Finite subgroups of SO(3) by counting poles

Conventions. Rotations are active, follow the right-hand rule and keep the origin fixed. Reflections and inversion are not counted. E is the identity, and a rotation by the angle θ has trace 1 + 2 cos θ. By Euler's theorem a rotation other than E has one axis, so it fixes two opposite points of the unit sphere, called its poles.

G is a finite subgroup of SO(3) with N > 1 elements. The poles of G are the poles of its elements other than E. The elements that fix a pole, E included, form its stabiliser, and their number n is the order of the pole. The orbit of a point is the set of its images under G. A model is a rigid set of identical point sites away from the origin, and its group consists of all rotations that map the set onto itself. A rotation is determined by the images of two non-parallel vectors, because these also fix the image of their cross product.

Problem 1. The four-site model

A model of silane, SiH₄, has the silicon atom at the origin and four sites, in an arbitrary unit of length, at

s₁ = (1, 1, 1), s₂ = (1, −1, −1), s₃ = (−1, 1, −1), s₄ = (−1, −1, 1).

(a) Find its group. (b) Find the poles, and count in two ways the pairs formed by a rotation other than E and one of its poles. (c) Show that this is the smallest model whose group maps no line through the origin onto itself.

Solution. (a) Any two sites subtend the angle arccos(−1/3) = 109.47° at the origin, so they form a regular tetrahedron. A rotation of the model can send s₁ to four places and then s₂ to three, so there are at most 12 rotations.

Let P be the map (x, y, z) → (z, x, y), and let S be one of the four matrices E, diag(1, −1, −1), diag(−1, 1, −1), diag(−1, −1, 1). The sites are the vectors with entries ±1 whose product is +1, and both P and S preserve this property. The products S, SP and SP² are 12 different matrices of determinant +1. They reach the bound and make up the whole group, which is called T.

(b) The three matrices S ≠ E have trace −1 and are half turns about the coordinate axes. The eight matrices SP and SP² have zero diagonal, hence trace 0. They are the rotations by ±2π/3 about the four lines through the sites. The 14 poles fall into three orbits:

six poles of order 2 on the coordinate axes, permuted by P and reversed by the matrices S;
four poles of order 3 in the directions of the sites;
four poles of order 3 in the opposite directions.

The last two orbits are separate, since the opposite of a site is not a site.

Each of the 11 rotations other than E has two poles, which gives 22 pairs. A pole of order n belongs to n − 1 such rotations, which gives 6·1 + 4·2 + 4·2 = 22 pairs. Dividing both counts by 12,

2(1 − 1/12) = (1 − 1/2) + (1 − 1/3) + (1 − 1/3) = 1.8333.   (1)

(c) The position vectors of three or fewer sites span a line, a plane or all space. In the first case the group preserves that line, and in the second it preserves the normal to the plane. In the third case there are three independent vectors, whose sum is non-zero and is fixed by the group. So each such model has an invariant line. A rotation by 2π/3 preserves no line through the origin except its axis, and T has four different axes of this kind. T therefore has no invariant line, and four is the smallest number of sites with this property.

Problem 2. The general count

Derive the relation of which (1) is a special case.

Solution. The stabiliser of a pole p is a finite group of rotations about one axis. It is generated by its rotation of smallest positive angle, because any angle that was not a multiple of this one would leave a smaller positive remainder. A stabiliser with n elements thus consists of the rotations by the multiples of 2π/n.

If h fixes p, then ghg⁻¹ fixes gp for each g in G. Hence G permutes its poles, and all poles of one orbit have the same order. Let there be k orbits, with orders n₁, …, nₖ, where 2 ≤ nᵢ ≤ N. By the orbit–stabiliser theorem, orbit i contains N/nᵢ poles.

Counted by rotations, the number of pairs is 2(N − 1). Counted by poles, orbit i contributes (N/nᵢ)(nᵢ − 1). Equating the counts and dividing by N gives

2(1 − 1/N) = Σᵢ (1 − 1/nᵢ).   (2)

The sum runs over orbits of poles. The two ends of an axis may lie in one orbit, as for the half turns of Problem 1, or in two, as for its threefold axes.

Problem 3. The integer solutions

Find all solutions of (2) with 2 ≤ nᵢ ≤ N.

Solution. The left side is at least 1 and less than 2. Each term on the right is at least 1/2 and less than 1. One term is too small, and four or more terms give at least 2. So k = 2 or k = 3.

For k = 2, equation (2) becomes N/n₁ + N/n₂ = 2. Both terms are positive integers, so n₁ = n₂ = N.

For k = 3, equation (2) becomes

1/n₁ + 1/n₂ + 1/n₃ = 1 + 2/N.   (3)

Arrange the orders so that n₁ ≤ n₂ ≤ n₃. The left side has to exceed 1. If n₁ ≥ 3 it is at most 1, so n₁ = 2. If then n₂ ≥ 4 it is at most 1/2 + 1/4 + 1/4 = 1, so n₂ is 2 or 3.

With n₂ = 2, any n₃ = n ≥ 2 is allowed, and N = 2n.

With n₂ = 3, equation (3) reads 1/n₃ = 1/6 + 2/N, so that

N = 12n₃/(6 − n₃).   (4)

A positive N requires n₃ = 3, 4 or 5, and these give N = 12, 24 and 60. The four-site model realises the first of the three.

Only the curve for (n₁, n₂) = (2, 2) stays above zero, as a finite N requires, when 1/n₁ + 1/n₂ + 1/n₃ − 1 = 2/N is plotted against n₃, treated as continuous. The curve for (2, 3) passes through the three marked solutions, N = 12, 24 and 60, and reaches zero at n₃ = 6. The curves for (2, 4) and (3, 3) have already fallen to zero at n₃ = n₂, the smallest order the arrangement allows, so they add no solution.

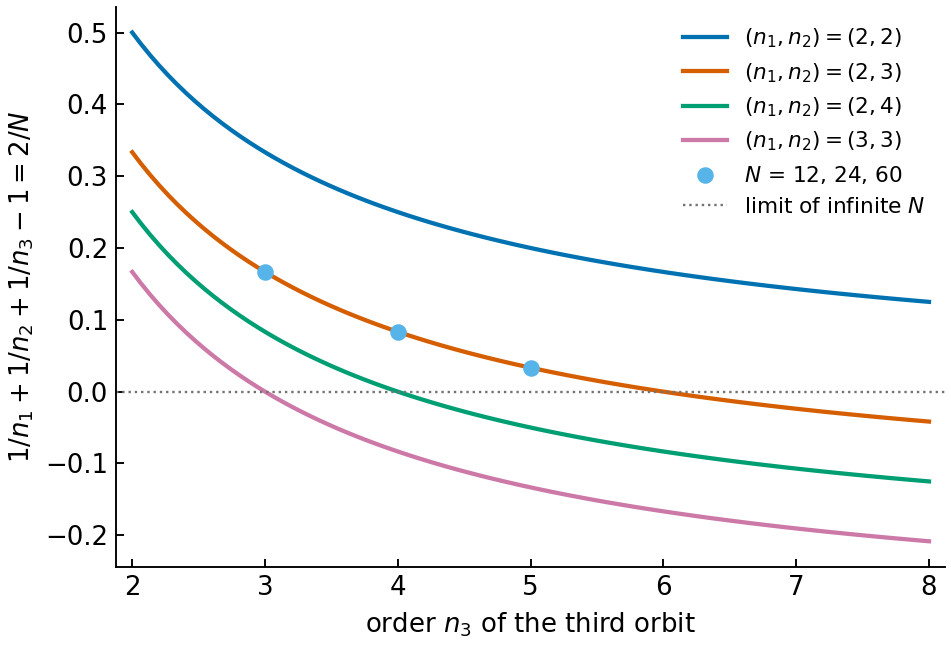

Problem 4. From the integers to the groups

Show that each solution determines G up to its orientation in space, that is, up to conjugation in SO(3).

Solution. Orders (N, N). There are two poles in all, hence one axis. G is the cyclic group C_N of rotations by the multiples of 2π/N.

Orders (2, 2, n). The third orbit has N/n = 2 poles. The stabiliser of one of them, p, has to fix the other as well, which is therefore −p. The n elements outside the stabiliser send p to −p, so they are half turns about axes perpendicular to p. They form one coset of the stabiliser, so their axes are spaced by π/n. These 2n rotations do close into a group, because hgh⁻¹ = g⁻¹ for each such half turn h and each rotation g about p. This is the dihedral group Dₙ.

Orders (2, 3, 3). Take an orbit of 12/3 = 4 poles and a pole p in it. The threefold rotation about p cannot fix the other three, so it permutes them cyclically, and they are equally far from p. This holds for each of the four poles, so they form a regular tetrahedron.

Orders (2, 3, 4). Take the orbit of 24/4 = 6 poles. The fourfold rotation about one of them, p, moves each point other than ±p in a cycle of four. The other five poles are therefore −p and a square. Since p was arbitrary, the orbit contains the opposite of each of its points, and the square lies on the equator. The six poles form a regular octahedron.

Orders (2, 3, 5). Take the orbit of 60/5 = 12 poles. The fivefold rotation about p moves each point other than ±p in a cycle of five, so the other eleven poles are −p and two regular pentagons. Again the orbit contains the opposite of each of its points. A regular pentagon has no two opposite vertices, so the second pentagon is the negative of the first.

Let c ≥ 0 be the scalar product of p with the points of the nearer pentagon. All poles of the orbit are equivalent, so the scalar product of any two different ones is c, −c or −1. Two adjacent points of that pentagon have the product c² + (1 − c²) cos(2π/5). This is positive and must equal c. Cancelling the factor 1 − c leaves (1 + c) cos(2π/5) = c, and with cos(2π/5) = (√5 − 1)/4,

c = 1/√5.   (5)

This fixes the twelve points up to orientation. They form a regular icosahedron, with neighbours 63.43° apart.

A polyhedron with V vertices, each with q nearest neighbours, has at most Vq rotations, since a rotation is determined by the images of one vertex and one neighbour. The bounds for the three polyhedra are 4·3, 6·4 and 12·5, equal to N in each case. So G is the whole rotation group of the tetrahedron (T), the octahedron (O) or the icosahedron (I).

T was constructed in Problem 1. O consists of the permutation matrices with signed entries and determinant +1, which preserve the six points ±1 on the coordinate axes and number 3!·2³/2 = 24. Problem 5 constructs I.

Problem 5. Twelve sites and the C₆₀ cage

(a) Construct the smallest model with group I. (b) Count its poles. (c) Build from it a 60-site model of C₆₀ and locate the poles on the cage. (d) Check (3) by an area.

Solution. (a) The orbit of a non-zero vector under I has 60/n points, where n is 1, 2, 3 or 5, so at least 12 sites are needed. Let φ = (1 + √5)/2, for which φ² = φ + 1. Take the twelve vectors obtained from (0, ±1, ±φ) by cyclic permutation. Each has squared length φ + 2. The group T of Problem 1 preserves this set and carries v = (0, 1, φ) into each of its members.

The five sites

w₁ = (0, −1, φ), w₂ = (φ, 0, 1), w₃ = (1, φ, 0), w₄ = (−1, φ, 0), w₅ = (−φ, 0, 1)

have scalar product φ with v, so they lie on a circle about the line through v. Each also has scalar product φ with the next, and w₅ with w₁, so they form a regular pentagon. The remaining six sites are the negatives of v and of the five w's. The rotation by 2π/5 about v therefore preserves the model. The stabiliser of v has 5 elements and its orbit has 12, which gives N = 60. Neighbouring sites are a distance 2 apart, and the cosine of their angle is φ/(φ + 2) = 1/√5, in agreement with (5).

(b) Five edges and five triangular faces meet at each site, so there are 12·5/2 = 30 edges and 12·5/3 = 20 faces. The group carries any site into any other and permutes the edges and faces at a site cyclically. Hence the edges form one orbit, and so do the faces. The half turn diag(−1, −1, 1) reverses the edge from v to w₁, and P turns the face with corners v, w₂, w₃ through 2π/3. Each edge midpoint thus lies on a twofold axis and each face centre on a threefold axis.

Opposite points share an axis, so there are 15 twofold, 10 threefold and 6 fivefold axes. Together with E they account for

1 + 15·1 + 10·2 + 6·4 = 60

rotations, which is the whole group. The count by poles gives 30·1 + 20·2 + 12·4 = 118 pairs, and the count by rotations gives 2(N − 1) = 118. Dividing by N,

2(1 − 1/60) = (1 − 1/2) + (1 − 1/3) + (1 − 1/5) = 1.9667.

(c) Scale the icosahedron to the edge length L. For each ordered pair of neighbours (v, w), place a carbon site at

(L/2)[v + f(w − v)], with 0 < f < 1/2.

These are 12·5 = 60 different sites. The five near a vertex form a regular pentagon of side a = fL, since the faces are equilateral. The two on one edge are joined by a bond of length b = (1 − 2f)L. Each face carries a hexagon with sides a and b in alternation, and

L = 2a + b, f = a/(2a + b).

The group of the cage contains I, and it is finite because its elements are determined by the way they permute the sites. It is neither cyclic nor dihedral, since those groups have at most one axis of order above 2. T and O have too few elements. By Problem 4 the group is I for all positive a and b, whether or not they are equal.

The sites form one orbit of 60 points, so each has the stabiliser {E} and no site lies on an axis. The poles point to the 30 midpoints of the bonds b, the 20 hexagon centres and the 12 pentagon centres. One pole of each kind is

p₂ = (0, 0, 1), p₃ = (1/φ, 0, φ)/√3, p₅ = (0, 1, φ)/√(φ + 2),

along v + w₁, v + w₁ + w₂ and v. The site of the pair (v, w₁) is at (0, b/2, φL/2). It belongs to the bond, the hexagon and the pentagon around these three poles. Its length is the cage radius r, and its projections on the poles are the distances r₂, r₃, r₅ of the three centres from the origin.

Take the assumed model lengths a = 0.145 nm and b = 0.14 nm. Then L = 0.430 nm, f = 0.337, and the model has

r = √(φ²L² + b²)/2 = 0.355 nm,
r₂ = φL/2 = 0.348 nm,
r₃ = φ²L/(2√3) = 0.325 nm,
r₅ = [(φ + 2)L − 2a]/(2√(φ + 2)) = 0.333 nm.

(d) The three poles are the corners of a spherical triangle with the sides p₂p₃ = 20.91°, p₂p₅ = 31.72° and p₃p₅ = 37.38°, independent of a and b. Each face of the icosahedron, projected onto the unit sphere, splits into six congruent triangles of this kind, mirror images included. So 120 of them cover the sphere, and each has the area Ω = 4π/120 = 0.1047.

Four triangles meet at p₂, six at p₃ and ten at p₅, so the corner angles are π/2, π/3 and π/5. Girard's theorem, that the area is the sum of the angles minus π, gives with (3)

Ω = π(1/2 + 1/3 + 1/5 − 1) = 2π/N = 0.1047.

The two values agree.

Problem 6. The preimages in SU(2)

(a) Show that the preimage G* of G in SU(2) has 2N elements and a single element of order two. (b) Find the orders of the elements of T* and I*.

Solution. (a) Let σ = (σx, σy, σz) be the Pauli matrices, and write 1 for the 2 × 2 unit matrix. Each element of SU(2) has the form

U = cos(θ/2) 1 − i sin(θ/2) u·σ,   (6)

with a unit vector u and 0 ≤ θ ≤ 2π. The relation U(x·σ)U† = (Rx)·σ assigns to it the rotation R by θ about u. This is the covering homomorphism of SU(2) onto SO(3), whose kernel is {1, −1}. Each rotation has the two lifts U and −U, so G* has 2N elements.

From (u·σ)² = 1 it follows that

U² = cos θ 1 − i sin θ u·σ.

This equals 1 when θ is 0 or 2π and for no other angle in the range, that is, for U = ±1. So −1 is the single element of order two in SU(2). It is a lift of E and therefore belongs to each G*.

(b) A rotation of order m has θ = 2πj/m, with j and m coprime. The order of either lift is a multiple of m, and (6) gives Uᵐ = (−1)ʲ 1 and (−U)ᵐ = (−1)ʲ⁺ᵐ 1. For even m, j is odd and both lifts have order 2m. For odd m, one lift has order m and the other has order 2m.

For the four-site model the lifts are

±1, from E;
±iσx, ±iσy, ±iσz, from the three half turns;
(±1 ± iσx ± iσy ± iσz)/2 with independent signs, from the eight threefold rotations.

These are 2 + 6 + 16 = 24 matrices. For example, P lifts to U₃ = (1 − iσx − iσy − iσz)/2, with U₃³ = −1. T* has one element of order 1, one of order 2, eight of order 3, six of order 4 and eight of order 6.

For the cage, the rotation by 2π/5 about v lifts to U₅ = (φ 1 − iσy/φ − iσz)/2, with U₅⁵ = −1. The 15 half turns give 30 elements of order 4. The 20 threefold rotations give 20 elements of order 3 and 20 of order 6. The 24 fivefold rotations give 24 elements of order 5 and 24 of order 10. With ±1 the total is 120.

If G contains H half turns, the direct product G × C₂ has 2H + 1 elements of order two. This is 7 for T and 31 for I, whereas T* and I* have one each. Neither preimage is isomorphic to that direct product.

Problem 7. Comparison with the general statement

Collect the classification and place the two models in it.

Solution. A finite subgroup of SO(3) with N > 1 is conjugate to one of the following, where n ≥ 2.

Group | N | Orders of the poles | Sizes of the orbits | Order of G*
Cₙ | n | n, n | 1, 1 | 2n
Dₙ | 2n | 2, 2, n | n, n, 2 | 4n
T | 12 | 2, 3, 3 | 6, 4, 4 | 24
O | 24 | 2, 3, 4 | 12, 8, 6 | 48
I | 60 | 2, 3, 5 | 30, 20, 12 | 120

Multiplying (3) by N shows that a group with three orbits has N + 2 poles. The four-site model is the row T, with 6 + 4 + 4 = 14 poles. The twelve-site model and the C₆₀ cage are the row I, with 30 + 20 + 12 = 62 poles. Since Cₙ and Dₙ preserve a line, T is the smallest and I the largest finite rotation group without an invariant line. In each row the preimage has 2N elements, and −1 is its single element of order two.